Dear colleague,

The rim of a wafer that overhangs its cooled pedestal runs hotter than the interior for two reasons. The overhang must carry its own heat load inward, which takes a temperature drop along it. The cooled part next to the edge must then pass that extra heat to the coolant, which raises its temperature too. Both contributions follow from one heat balance.

\paragraph{Premises.} The wafer is a disc of radius $b$ and thickness $t$, in steady state, without internal heat sources, and with a constant isotropic conductivity $k$. I use these boundary conditions:
\begin{itemize}
\item The top face absorbs a uniform net flux $q$, independent of temperature.
\item For $r<a$ the underside loses the flux $h(T_{\rm b}-T_{\rm c})$, where $T_{\rm b}$ is the local temperature of the underside, $T_{\rm c}$ the uniform coolant temperature and $h$ a uniform coefficient.
\item For $a<r<b$ the underside passes no heat, and neither does the cylindrical rim. The overhang is $L=b-a$.
\end{itemize}

\paragraph{Averaging over the thickness.} Let $z$ run from $0$ at the underside to $t$ at the top, and let $\bar T(r)$ be the mean of $T(r,z)$ over $z$. Integrating the steady heat equation $\nabla^2T=0$ over $z$ gives
\begin{equation}
k t\,\frac{1}{r}\frac{d}{dr}\left(r\frac{d\bar T}{dr}\right)
+k\left.\frac{\partial T}{\partial z}\right|_{z=t}
-k\left.\frac{\partial T}{\partial z}\right|_{z=0}=0 .
\end{equation}
The downward heat flux is $k\,\partial T/\partial z$. It equals $q$ at the top. At the underside it equals $h(T_{\rm b}-T_{\rm c})$ where there is cooling, and zero under the overhang.

One further premise closes the problem: in the cooling law I replace $T_{\rm b}$ by $\bar T$. Far from the edge, the size of this replacement can be derived. There $T$ depends on $z$ alone, so it is linear in $z$ with slope $q/k$, and $\bar T-T_{\rm b}=qt/(2k)$. The drop from the underside to the coolant is $q/h$. The ratio of the two is $ht/(2k)$, which must therefore be small. Near the edge the replacement remains a premise of the model. With it,
\begin{equation}
k t\,\frac{1}{r}\frac{d}{dr}\left(r\frac{d\bar T}{dr}\right)+q=
\begin{cases}
h(\bar T-T_{\rm c}), & r<a,\\
0, & a<r<b .
\end{cases}
\label{eq:balance}
\end{equation}
The material is continuous across $r=a$ and no heat source sits there, so $\bar T$ and the radial heat flow are continuous. At the rim $d\bar T/dr=0$.

Where $\bar T$ is uniform and cooled, \eqref{eq:balance} gives $\bar T=T_{\rm c}+q/h$. I call this the far-interior temperature and measure from it:
\begin{equation}
\theta=\bar T-T_{\rm c}-\frac{q}{h},\qquad
\lambda=\sqrt{\frac{kt}{h}} .
\label{eq:defs}
\end{equation}
The length $\lambda$ will turn out to be the distance over which the edge disturbance decays inward.

\paragraph{The straight-edge problem.} Suppose first that $L\ll a$ and $\lambda\ll a$. The edge may then be treated as straight, a step I justify below from the disc solution. Put $x=r-a$, so that the cooled region is $x<0$ and the overhang is $0<x<L$. Equation \eqref{eq:balance} becomes
\begin{equation}
\theta''=\frac{\theta}{\lambda^2}\quad(x<0),\qquad
\theta''=-\frac{q}{kt}\quad(0<x<L),
\end{equation}
with $\theta\to0$ as $x\to-\infty$ and $\theta'(L)=0$.

Begin with the overhang. Integrating from $x$ to the rim, where the slope vanishes, gives
\begin{equation}
\theta'(x)=\frac{q(L-x)}{kt}.
\label{eq:slope}
\end{equation}
This says that the heat crossing the section at $x$, per unit length of edge, is the heat absorbed between $x$ and the rim. A second integration gives the temperature difference along the overhang:
\begin{equation}
\theta(L)-\theta(0)=\int_0^L\frac{q(L-x)}{kt}\,dx=\frac{qL^2}{2kt}.
\label{eq:overhang}
\end{equation}

In the cooled region the general solution is a sum of $e^{x/\lambda}$ and $e^{-x/\lambda}$. The second grows without bound as $x\to-\infty$, so its coefficient is zero and
\begin{equation}
\theta(x)=\theta(0)\,e^{x/\lambda}\qquad(x<0).
\end{equation}
Its slope at the junction is $\theta(0)/\lambda$. By \eqref{eq:slope} the slope on the other side is $qL/(kt)$. Continuity of heat flow makes them equal:
\begin{equation}
\theta(0)=\frac{qL\lambda}{kt}=\frac{qL}{\sqrt{hkt}} .
\label{eq:junction}
\end{equation}
The last form follows from $\lambda/(kt)=1/\sqrt{hkt}$.

Adding \eqref{eq:overhang} and \eqref{eq:junction} gives the rise of the rim above the far interior:
\begin{equation}
\boxed{\;\Delta T=\theta(L)=\frac{qL^2}{2kt}+\frac{qL}{\sqrt{hkt}}\;}
\label{eq:result}
\end{equation}

The extra heat given to the coolant, per unit length of edge, is
\begin{equation}
\int_{-\infty}^{0}h\,\theta(x)\,dx=h\lambda\,\theta(0)
=\sqrt{hkt}\;\frac{qL}{\sqrt{hkt}}=qL ,
\end{equation}
which is the whole heat load of the overhang.

\paragraph{What the formula says.} Factoring \eqref{eq:result} gives
\begin{equation}
\Delta T=\frac{qL}{kt}\left(\frac{L}{2}+\lambda\right).
\label{eq:factored}
\end{equation}
The cooled region contributes more than the overhang when $\lambda>L/2$. Doubling the overhang at fixed $q$, $k$, $t$ and $h$ multiplies the rise by
\begin{equation}
\frac{\Delta T(2L)}{\Delta T(L)}=\frac{4(L+\lambda)}{L+2\lambda},
\label{eq:double}
\end{equation}
which tends to 2 for $L\ll\lambda$ and to 4 for $L\gg\lambda$.

\paragraph{Why the edge may be taken as straight.} Equation \eqref{eq:balance} can also be solved for the disc itself. In the overhang, multiply by $r$ and integrate from $r$ to $b$, using the zero slope at the rim:
\begin{equation}
\frac{d\theta}{dr}=\frac{q\,(b^2-r^2)}{2ktr}.
\label{eq:discslope}
\end{equation}
Integrating from $a$ to $b$ gives
\begin{equation}
\theta(b)-\theta(a)=\frac{q}{2kt}\left[b^2\ln\frac{b}{a}-\frac{b^2-a^2}{2}\right].
\label{eq:discoverhang}
\end{equation}
In the cooled region, the solution that is finite at the centre is proportional to the modified Bessel function $I_0(r/\lambda)$, whose derivative with respect to its argument is $I_1$. Matching its slope at $r=a$ to \eqref{eq:discslope} gives
\begin{equation}
\theta(a)=\frac{q\lambda}{kt}\,\frac{b^2-a^2}{2a}\,
\frac{I_0(a/\lambda)}{I_1(a/\lambda)} .
\label{eq:discjunction}
\end{equation}

Now let $L/a$ and $\lambda/a$ become small. With $\varepsilon=L/a$, the bracket in \eqref{eq:discoverhang} is
\begin{equation}
a^2\left[(1+\varepsilon)^2\ln(1+\varepsilon)-\varepsilon-\frac{\varepsilon^2}{2}\right]
=a^2\left[\varepsilon^2+\frac{\varepsilon^3}{3}+O(\varepsilon^4)\right].
\end{equation}
In \eqref{eq:discjunction}, $(b^2-a^2)/(2a)=L\,[1+L/(2a)]$. For large $u$ the standard expansions of the Bessel functions are
\begin{equation}
I_0(u)\sim\frac{e^u}{\sqrt{2\pi u}}\left(1+\frac{1}{8u}+\dots\right),\qquad
I_1(u)\sim\frac{e^u}{\sqrt{2\pi u}}\left(1-\frac{3}{8u}+\dots\right),
\end{equation}
so their ratio is $I_0/I_1=1+1/(2u)+\dots$ with $u=a/\lambda$. To first order in the two small ratios,
\begin{equation}
\theta(b)=\frac{qL^2}{2kt}\left(1+\frac{L}{3a}\right)
+\frac{qL}{\sqrt{hkt}}\left(1+\frac{L}{2a}+\frac{\lambda}{2a}\right).
\label{eq:firstorder}
\end{equation}
The leading terms are those of \eqref{eq:result}, and the first corrections are positive. The centre of the disc has $\theta(0)=\theta(a)/I_0(a/\lambda)$. This vanishes relative to $\theta(a)$ as $a/\lambda\to\infty$, so the centre then serves as the far interior. The conditions $L\ll a$ and $\lambda\ll a$ therefore justify the straight edge. Since $b=a+L$, they are equivalent to both lengths being small compared with the wafer radius $b$.

\paragraph{Numerical illustration.} Take a model sapphire wafer with an overhang of 1.5 mm under a flux of 30 kW\,m$^{-2}$. The remaining parameters are assumed: thickness 0.65 mm, conductivity 35 W\,m$^{-1}$\,K$^{-1}$, cooling coefficient 500 W\,m$^{-2}$\,K$^{-1}$ and wafer radius 75 mm. The temperatures below are therefore those of the model.

The decay length from \eqref{eq:defs} is $\lambda=$ 6.75 mm. The two terms of \eqref{eq:result} are
\begin{equation}
\frac{qL^2}{2kt}=\text{1.48 K},\qquad
\frac{qL}{\sqrt{hkt}}=\text{13.3 K},
\end{equation}
and the rim is hotter than the far interior by
\begin{equation}
\Delta T=\text{14.8 K}.
\end{equation}
The cooled region supplies the larger part. By \eqref{eq:double}, doubling the overhang would multiply the rise by 2.20.

For the same inputs the ratio $ht/(2k)$ is 0.46 per cent, while $L/a$ and $\lambda/a$ are 2.0 and 9.2 per cent. The disc formulas \eqref{eq:discoverhang} and \eqref{eq:discjunction}, with the centre temperature subtracted, give a rise of 15.6 K. This exceeds the straight-edge value by 5.5 per cent, which is the effect of the finite radius in this example.

The comparison of the two terms in \eqref{eq:factored} is drawn here against the overhang $L$, together with their sum and the disc result, for fixed $q=$ 30 kW\,m$^{-2}$, $t=$ 0.65 mm, $k=$ 35 W\,m$^{-1}$\,K$^{-1}$, $h=$ 500 W\,m$^{-2}$\,K$^{-1}$ and $b=$ 75 mm. The cooled region supplies the larger term up to $L=2\lambda=$ 13.5 mm, and the overhang supplies it beyond. The disc result lies above the straight-edge sum, and the gap widens as $L$ grows.

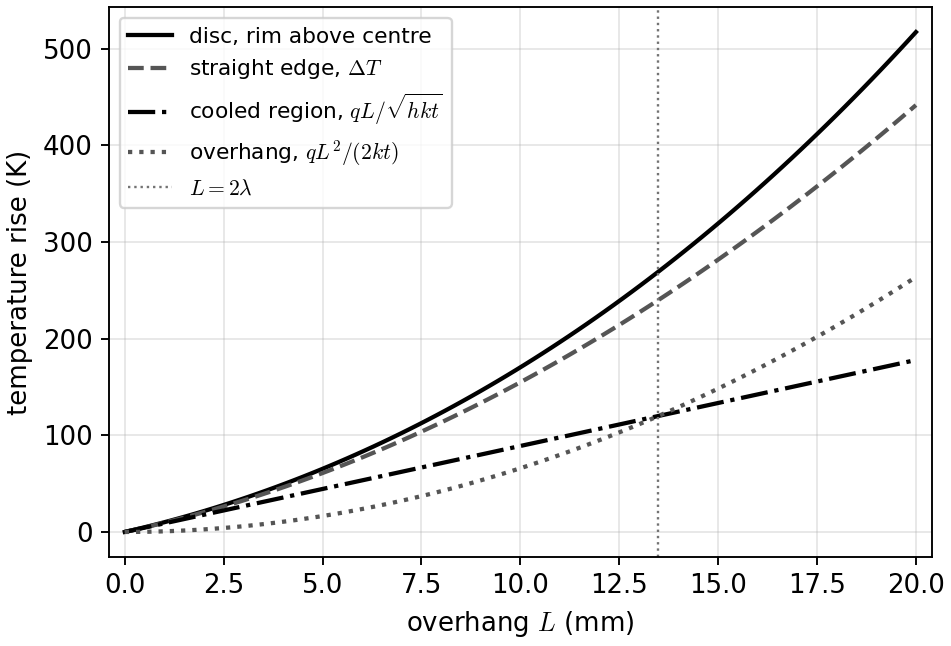

